# How do Si and SiGe share the misfit strain in a cut superlattice fin?

**Question**

My fin is a stack of three Si sheets, each 5 nm thick, between four Si$_{1-x}$Ge$_x$ layers, each 12 nm thick, with $x$ = 0.25. SiGe forms the top and bottom layers, so the stack is symmetric about its midplane. The fin runs along [110] and was grown coherently on silicon. Before the cut, the Si is unstrained along the fin and the SiGe is compressed to match it.

Now a segment is cut out, with both ends free. I treat it as free of any pull from the substrate. How much tension does the Si pick up along the length, and how much compression stays in the SiGe? Do I insert the thickness of one layer or the total of each material? I would like two derivations by different methods, and a list of what each one assumes.

---

**Answer**

Insert the totals. With $t_s$ and $t_g$ the total thicknesses of Si and SiGe, $E_s$ and $E_g$ their Young's moduli along the fin, and $f$ the misfit,

$$
\varepsilon_s=\frac{f\,E_g t_g}{E_s t_s+E_g t_g},\qquad
\varepsilon_g=-\frac{f\,E_s t_s}{E_s t_s+E_g t_g}.
$$

Tension is positive, and each strain is measured from that material's own stress-free length.

## The model and its notation

Let $L$ be the length the Si sheets would have if they were stress-free. The SiGe layers, if stress-free, would have the length $(1+f)L$, with $f>0$. This defines the misfit.

Let $z$ be the height above the midplane. Suppose that plane cross-sections stay plane. A fibre at height $z$ then has the length $(1+u+\kappa z)L$, where $u$ is the extension at the midplane and $\kappa$ describes bending. Coherent interfaces give neighbouring layers the same length where they meet, and this form respects that.

In Si the elastic strain is $u+\kappa z$. In SiGe it is

$$
\frac{(1+u+\kappa z)-(1+f)}{1+f}=u+\kappa z-f
$$

to first order in the small quantities $u$, $\kappa z$ and $f$. Both cases fit into one expression,

$$
\varepsilon(z)=u+\kappa z-f\,g(z),
$$

with $g=1$ in SiGe and $g=0$ in Si.

Each layer is taken to carry stress along the length alone, so $\sigma=E(z)\,\varepsilon(z)$. The stiffnesses per unit width are

$$
K_s=E_s t_s,\qquad K_g=E_g t_g .
$$

Because the stack is symmetric, $E(z)$ and $g(z)$ are even functions. Integrals over the full height therefore obey

$$
\int E\,z\,dz=0,\qquad \int E\,g\,z\,dz=0. \tag{1}
$$

## Derivation 1: forces on a cross-section

Cut the segment in thought at some position along its length, and consider the piece between this section and a free end. Nothing pulls on the free end, and by premise nothing pulls on the bottom or the sides. The piece is at rest, so the section must transmit neither a net force nor a net moment:

$$
\int\sigma\,dz=0,\qquad \int\sigma z\,dz=0 .
$$

**Moment.** Insert the stress:

$$
u\int E z\,dz+\kappa\int E z^2\,dz-f\int E\,g\,z\,dz=0 .
$$

By (1) the first and third terms vanish. The integral in the second term is positive, so $\kappa=0$. The segment stays straight.

**Force.** With $\kappa=0$ the strain is uniform within each material. All Si sheets together contribute $K_s u$, and all SiGe layers together contribute $K_g(u-f)$. Hence

$$
K_s u+K_g(u-f)=0
\quad\Longrightarrow\quad
u=\frac{K_g f}{K_s+K_g}.
$$

The Si strain is $\varepsilon_s=u$. The SiGe strain is

$$
\varepsilon_g=u-f=\frac{K_g f-(K_s+K_g)f}{K_s+K_g}=-\frac{K_s f}{K_s+K_g}.
$$

These are the stated results. The total thicknesses enter because the force balance adds up all layers of a material.

## Derivation 2: minimum of the elastic energy

This route writes no force or moment balance. It asks which shape stores the least energy.

Stretch a layer from its stress-free state to the strain $\varepsilon$ under longitudinal stress. The work per unit volume is

$$
\int_0^{\varepsilon}E\,\varepsilon'\,d\varepsilon'=\tfrac12E\varepsilon^2 .
$$

The transverse stresses are zero and do no work. Per unit length and width, the segment therefore stores

$$
W(u,\kappa)=\frac12\int E\,(u+\kappa z-fg)^2\,dz .
$$

No external load does work on the free segment. By the principle of minimum potential energy for a linear elastic body, its equilibrium shape minimises $W$.

**Separate the bending.** Expand the square in powers of $\kappa$. The term linear in $\kappa$ is

$$
\kappa\int E\,z\,(u-fg)\,dz=0
$$

by (1). What remains is

$$
W=\frac{K_s}{2}u^2+\frac{K_g}{2}(u-f)^2+\frac{\kappa^2}{2}\int E z^2\,dz .
$$

**Complete the square in $u$.** The first two terms equal

$$
\frac{K_s+K_g}{2}u^2-K_g f u+\frac{K_g}{2}f^2 ,
$$

and therefore

$$
W=\frac{K_s+K_g}{2}\left(u-\frac{K_g f}{K_s+K_g}\right)^2
+\frac{K_sK_g}{2(K_s+K_g)}f^2
+\frac{\kappa^2}{2}\int E z^2\,dz .
$$

The constant term follows from $\tfrac12K_g f^2-\tfrac12K_g^2f^2/(K_s+K_g)$.

The two terms that depend on the shape are squares with positive coefficients. The minimum is reached when both vanish:

$$
\kappa=0,\qquad u=\frac{K_g f}{K_s+K_g}.
$$

Again $\varepsilon_s=u$ and $\varepsilon_g=u-f$, which reproduces both formulas.

**What the energy adds.** If the length is held at that of unstrained Si, then $u=\kappa=0$ and the stored energy is $\tfrac12K_g f^2$. At the minimum it is $\tfrac12K_sK_g f^2/(K_s+K_g)$. The fraction released is

$$
1-\frac{K_s}{K_s+K_g}=\frac{K_g}{K_s+K_g}=\frac{\varepsilon_s}{f}.
$$

So the share of the misfit that the Si takes up equals the share of this energy that the segment gives off.

## What each route assumes

**Both routes** rest on these premises:

- The interfaces stay coherent along the length, with no slip or misfit dislocations.
- The strains are small, and each material is linear elastic with one modulus along the fin.
- The stack is symmetric about its midplane.
- The substrate exerts no force on the segment.
- The segment is long compared with its height and width, and the result describes its interior. At the free end faces the stress is zero point by point, so the uniform layer stresses do not extend to the faces.
- Stresses across the width and height are zero.

**The force route** also needs static equilibrium of a cut-off piece. It uses the stress in the final state and needs no stored energy.

**The energy route** also needs a stored energy that depends on the strain alone, and a segment able to reach its minimum. In return it shows that the equilibrium is stable against stretching and bending. It drops the energy of the end regions, whose contribution per unit length tends to zero as the segment becomes long.

The last shared premise deserves a closer look. Take both materials as isotropic with the same Poisson ratio $\nu$. Relative to the stress-free Si width, the Si width changes by $-\nu u$ and the SiGe width by $f-\nu(u-f)$. They differ by $(1+\nu)f$, so this model enforces coherence along the length but not across the width.

The opposite model is a wide segment, free at its sides too and coherent in both in-plane directions. In its interior the two in-plane strains are equal, and so are the two in-plane stresses. Then $\varepsilon=(1-\nu)\sigma/E$, and $E/(1-\nu)$ replaces $E$ in the force balance. With a common $\nu$ the factor cancels from the strain formulas. Both models give the same strains along the length, while the stresses in the wide segment are larger by the factor $1/(1-\nu)$.

## Numbers for your stack

The totals are $t_s$ = 15 nm and $t_g$ = 48 nm.

For Si under stress along [110], the cubic elastic constants give

$$
\frac1{E_s}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}} .
$$

The compiled values of Oses (2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They yield $E_s$ = 169 GPa. For the SiGe, I use an assumed modulus $E_g$ = 160 GPa and an assumed misfit $f$ = 1 %. The results below therefore belong to this model stack.

| Quantity | Si | SiGe |
|---|---|---|
| Strain along the fin | 0.752 % | −0.248 % |
| Stress along the fin | 1.27 GPa | −0.397 GPa |
| Total force per width | 19.1 N/m | −19.1 N/m |

The forces cancel, as they must. The Si takes up 75.2 % of the misfit.

If you insert the thicknesses of one Si sheet and one SiGe layer instead, you get a Si strain of 0.694 %, which is too small for this stack. The reason is the extra SiGe layer. For $n$ sheets of thickness $d_s$ between $n+1$ layers of thickness $d_g$,

$$
\frac{\varepsilon_s}{f}=\frac{(n+1)E_g d_g}{nE_s d_s+(n+1)E_g d_g}
\;\longrightarrow\;
\frac{E_g d_g}{E_s d_s+E_g d_g}\quad(n\to\infty).
$$

The one-pair value is thus the limit of a stack with many periods.

The strain along the fin is plotted against the thickness of one SiGe layer, for three Si sheets of 5 nm each between four SiGe layers, with $E_s$ = 169 GPa, $E_g$ = 160 GPa and $f$ = 1 % held fixed. Thicker SiGe layers raise the tension in the Si and leave less compression in the SiGe. The one-pair curve lies below the Si curve for the full stack at every thickness shown.

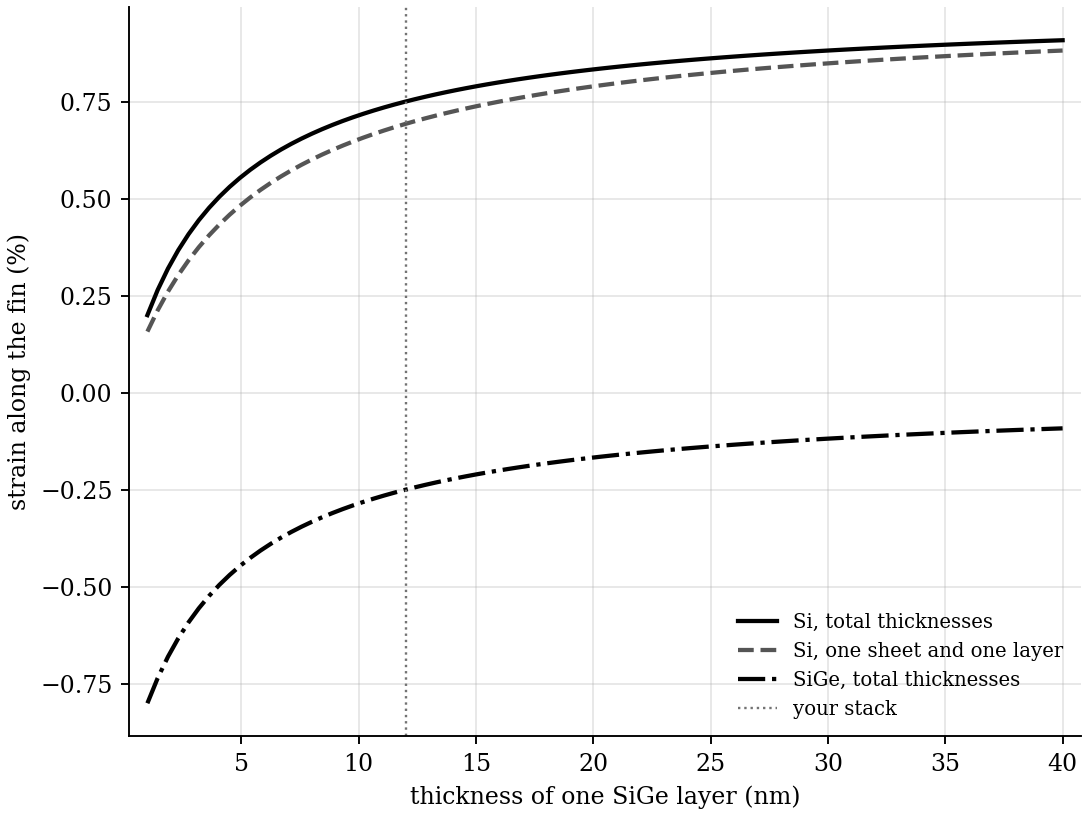

A second limit recovers your starting point. If $t_s\to\infty$ at fixed $t_g$, then $\varepsilon_s\to0$ and $\varepsilon_g\to-f$: the Si is unstrained and the SiGe bears the whole misfit, as before the cut.